Dear Marta,

The grip formula for your PMMA pillar treats the nickel around it as a rigid wall. That premise sets how fast axial tension relieves the wall pressure. If the nickel is allowed to yield elastically, the relief weakens. For a model pillar of your dimensions the sliding stress then rises by 2.13 to 2.66 percent at a given residual wall pressure. The friction coefficient you would infer from that stress shifts by far more, and the second half of this letter is about that.

First, the conventions. The pillar has diameter d and height h. The coordinate z runs from the free tip, z = 0, to the base, z = h, where you pull. The axial stress σ(z) is positive in tension, and the wall pressure p(z) is positive in compression. The residual pressure p₀ is the wall pressure at zero axial stress.

The premises are these. The polymer is isotropic and linearly elastic, with Young's modulus E and Poisson ratio ν. Strains are small, and the normal stresses are uniform over each cross-section. The whole side wall slips with Coulomb friction μp, there is no adhesion, the tip carries no load, and the full height is still in the hole.

A slice of thickness dz is pulled towards the base by the difference in axial force and held back by friction on its rim:

(πd²/4) dσ = μp πd dz, so dσ/dz = 4μp/d.   (1)

WHERE THE RIGID WALL ENTERS

Equation (1) needs p as a function of σ. Hooke's law gives the radial strain of the pillar under a lateral pressure p and an axial tension σ:

e = −[(1 − ν)p + νσ]/E.   (2)

In a rigid hole the pillar's radius cannot change while contact lasts, so e keeps the value it had at σ = 0. Hence (1 − ν)p + νσ = (1 − ν)p₀, or

p = p₀ − νσ/(1 − ν).   (3)

This is the one step that uses rigidity. Putting (3) into (1) and integrating from σ(0) = 0 gives the stress at the base:

σ = p₀ ((1 − ν)/ν) [1 − exp(−y)],   y = 4μνh/((1 − ν)d).   (4)

The stress saturates because, by (3), tension lowers the pressure that friction needs.

LETTING THE WALL YIELD

Now give the nickel a shear modulus G. I treat the hole as a single round one in a wide, isotropic, elastic body. I also let each depth of the wall respond to the pressure at that same depth. Radial displacements caused by the friction traction, or by pressure at other depths, are left out of this model.

With a = d/2, the radial displacement in the nickel at distance r from the axis is

u(r) = pa²/(2Gr).

It satisfies radial equilibrium, u″ + u′/r − u/r² = 0, and involves no change of volume. The radial stress is therefore 2Gu′, which equals −p at r = a, as it must. The hole widens by the fraction u(a)/a = p/(2G).

Suppose the pillar, free of all stress, would be wider than the unloaded hole by a small fraction δ, which I call the oversize. Contact requires δ + e = p/(2G), that is,

δ = [(1 − ν)p + νσ]/E + p/(2G).   (5)

One dimensionless number measures the departure from rigidity:

κ = E/(2G(1 − ν)).   (6)

It is the widening of the hole divided by the lateral contraction of the pillar, both under the same pressure and without axial stress. At σ = 0, equation (5) becomes

δ = (1 − ν)(1 + κ)p₀/E.   (7)

Subtracting (7) from (5) gives the replacement for (3):

p = p₀ − νσ/((1 − ν)(1 + κ)).   (8)

The relief of pressure per unit of tension is smaller by the factor 1 + κ. As the pillar thins, the wall springs back and follows it. Equation (1) now integrates to

σ = p₀ ((1 − ν)/ν)(1 + κ)[1 − exp(−y/(1 + κ))].   (9)

The pressure at the base is p₀ exp(−y/(1 + κ)). It is positive, so contact is kept along the whole pillar, as assumed.

Expanding (9) to first order in κ at fixed p₀ gives the first correction:

Δσ/σ = κ [1 − y/(exp(y) − 1)].   (10)

The bracket tends to 0 for small y and to 1 for large y. A short pillar slides before its tension has relieved much pressure, so the way in which relief works hardly matters. A tall pillar is governed by relief and receives the full correction κ.

THE SIZE FOR YOUR PILLAR

Your geometry is d = 1 µm and h = 5 µm. For the polymer I use a model with assumed values: E = 3 GPa, ν = 0.35, μ = 0.3 and p₀ = 10 MPa. The stress values below belong to this model. They give y = 3.23, and the rigid formula (4) gives σ = 17.8 MPa.

For the nickel I take the compiled room-temperature constants listed by D. N. Blaschke: C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa. I model the mould as an aggregate of randomly oriented grains much smaller than the hole. By Hill's theorem its shear modulus lies between the Reuss and Voigt averages:

G(Reuss) = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 74.5 GPa,
G(Voigt) = (C₁₁ − C₁₂ + 3C₄₄)/5 = 93.2 GPa.

The corresponding values of κ are 0.0310 and 0.0248. The bracket in (10) is 0.867, so the first-order correction is 2.68 percent for the Reuss modulus and 2.15 percent for the Voigt modulus. The closed form (9) gives 2.66 and 2.13 percent. With the Reuss modulus, the sliding stress becomes 18.3 MPa.

These two results bracket the answer for every shear modulus between the averages. With u = y/(1 + κ), the derivative of (1 + κ)[1 − exp(−u)] with respect to κ is 1 − (1 + u)exp(−u). This is positive because exp(u) > 1 + u, so a softer wall gives a larger stress at fixed p₀.

In lengths, the pressure p₀ moves the nickel wall outwards by 0.034 nm with the Reuss modulus. The same pressure reduces the pillar's radius by 1.08 nm. Their ratio is κ. Since p₀ cancels from it, the relative correction does not depend on how strongly the pillar is squeezed.

WHAT YOU HOLD FIXED DECIDES THE SIGN

The result above applies if p₀ is the pressure actually present in the nickel hole. Suppose instead that you know the oversize δ and calculate the pressure from it as if the wall were rigid. You would then use Eδ/(1 − ν), whereas (7) shows that the actual pressure is smaller by the factor 1 + κ. Eliminating p₀ between (7) and (9) gives

σ = (Eδ/ν)[1 − exp(−y/(1 + κ))].   (11)

At fixed δ, yielding of the wall lowers the stress. To first order the relative change is −κy/(exp(y) − 1). From (11), the fall is 0.419 percent with the Reuss modulus and 0.334 percent with the Voigt modulus, which is smaller than the rise at fixed pressure.

The plateau Eδ/ν does not contain G at all. Far from the tip of a very tall pillar the pressure has gone to zero, and the wall is back at its unloaded radius. Tension alone must then remove the oversize, which requires νσ/E = δ whatever the wall is made of.

WHAT IT DOES TO AN INFERRED FRICTION COEFFICIENT

Suppose you know p₀ and ν, measure σ on one pillar, and solve the rigid formula (4) for the friction coefficient:

μ(inferred) = −((1 − ν)d/(4νh)) ln[1 − νσ/((1 − ν)p₀)].   (12)

If the stress really follows (9), the model returns μ(inferred) = 0.397 with the Reuss modulus and 0.368 with the Voigt modulus, where the true value is 0.3. The errors are 32 and 23 percent, each more than five times the corresponding correction to the stress.

The cause is saturation. In (4), a small relative change of μ changes σ by that relative change times y/(exp(y) − 1), which is 0.133 here. Inverting the formula divides by this small factor, so a modest error in the stress becomes a large one in μ. Equation (9) removes the error at no cost in parameters beyond G and E.

The relative error in μ(inferred) is compared here with the relative rise in sliding stress as the pillar height h varies, with d = 1 µm, E = 3 GPa, ν = 0.35, μ = 0.3, p₀ = 10 MPa and the Reuss modulus held fixed. For short pillars the two nearly coincide. With increasing height the rise in stress levels off, while the error in μ climbs ever more steeply and reaches 32 percent at h = 5 µm.

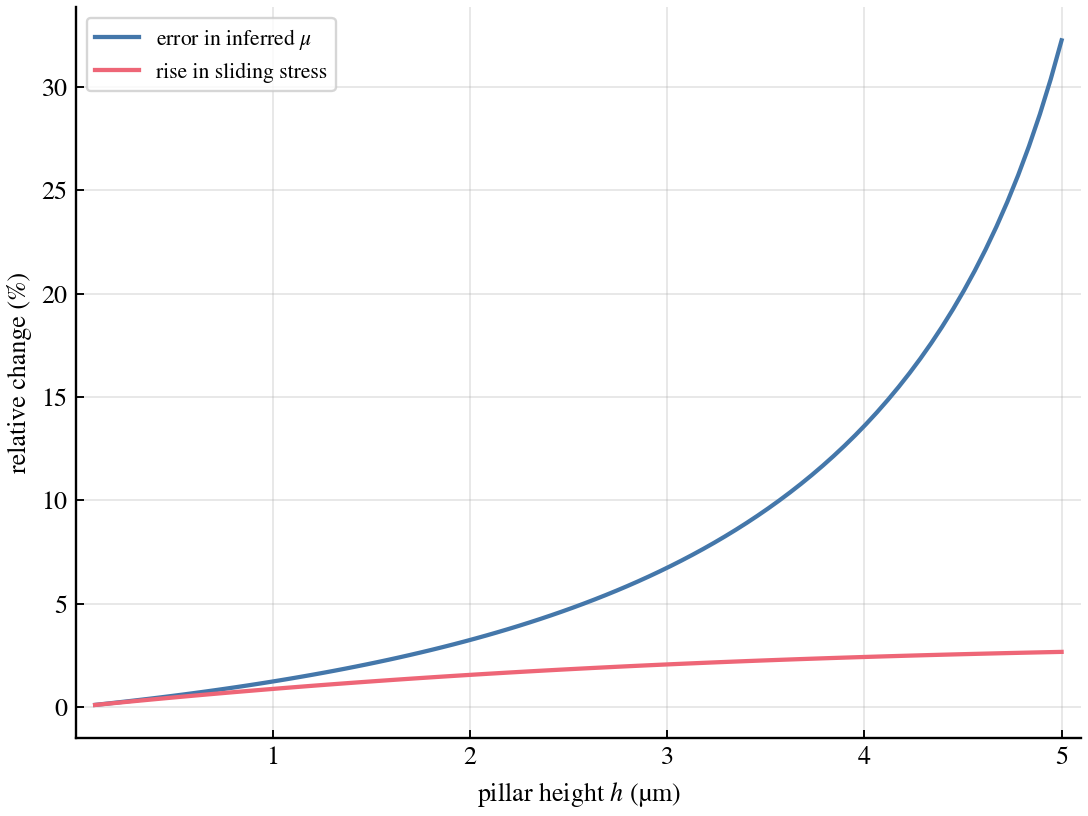

A series of pillar heights gives a different signature. At fixed p₀, equation (9) is identical to the rigid formula with ν replaced by

ν′ = ν/(1 + E/(2G)).   (13)

A rigid-wall fit with μ and ν both free would therefore return the correct μ and a Poisson ratio that is too low. In the model it returns 0.343 with the Reuss modulus instead of 0.35. The initial slope of stress against height, 4μp₀/d, contains neither ν nor G. That is why the height series separates friction from wall compliance, while a single height mixes them.

HOW SOFT A MOULD WOULD MATTER

You can turn the question round and ask which shear modulus would raise the sliding stress by 10 percent at fixed p₀. Setting the ratio of (9) to (4) equal to one plus that amount gives κ = 0.119 for the model pillar, and from (6) G = 19.4 GPa. The Reuss average for nickel is 3.8 times this value. A mould softer than the threshold exceeds the chosen level, because the stress at fixed p₀ rises with κ.

For your nickel mould, then, the rigid formula predicts the model's sliding stress to within 10 percent. To extract μ from a single pillar, use (9), or measure several heights and take the initial slope.

With best wishes,
Jonas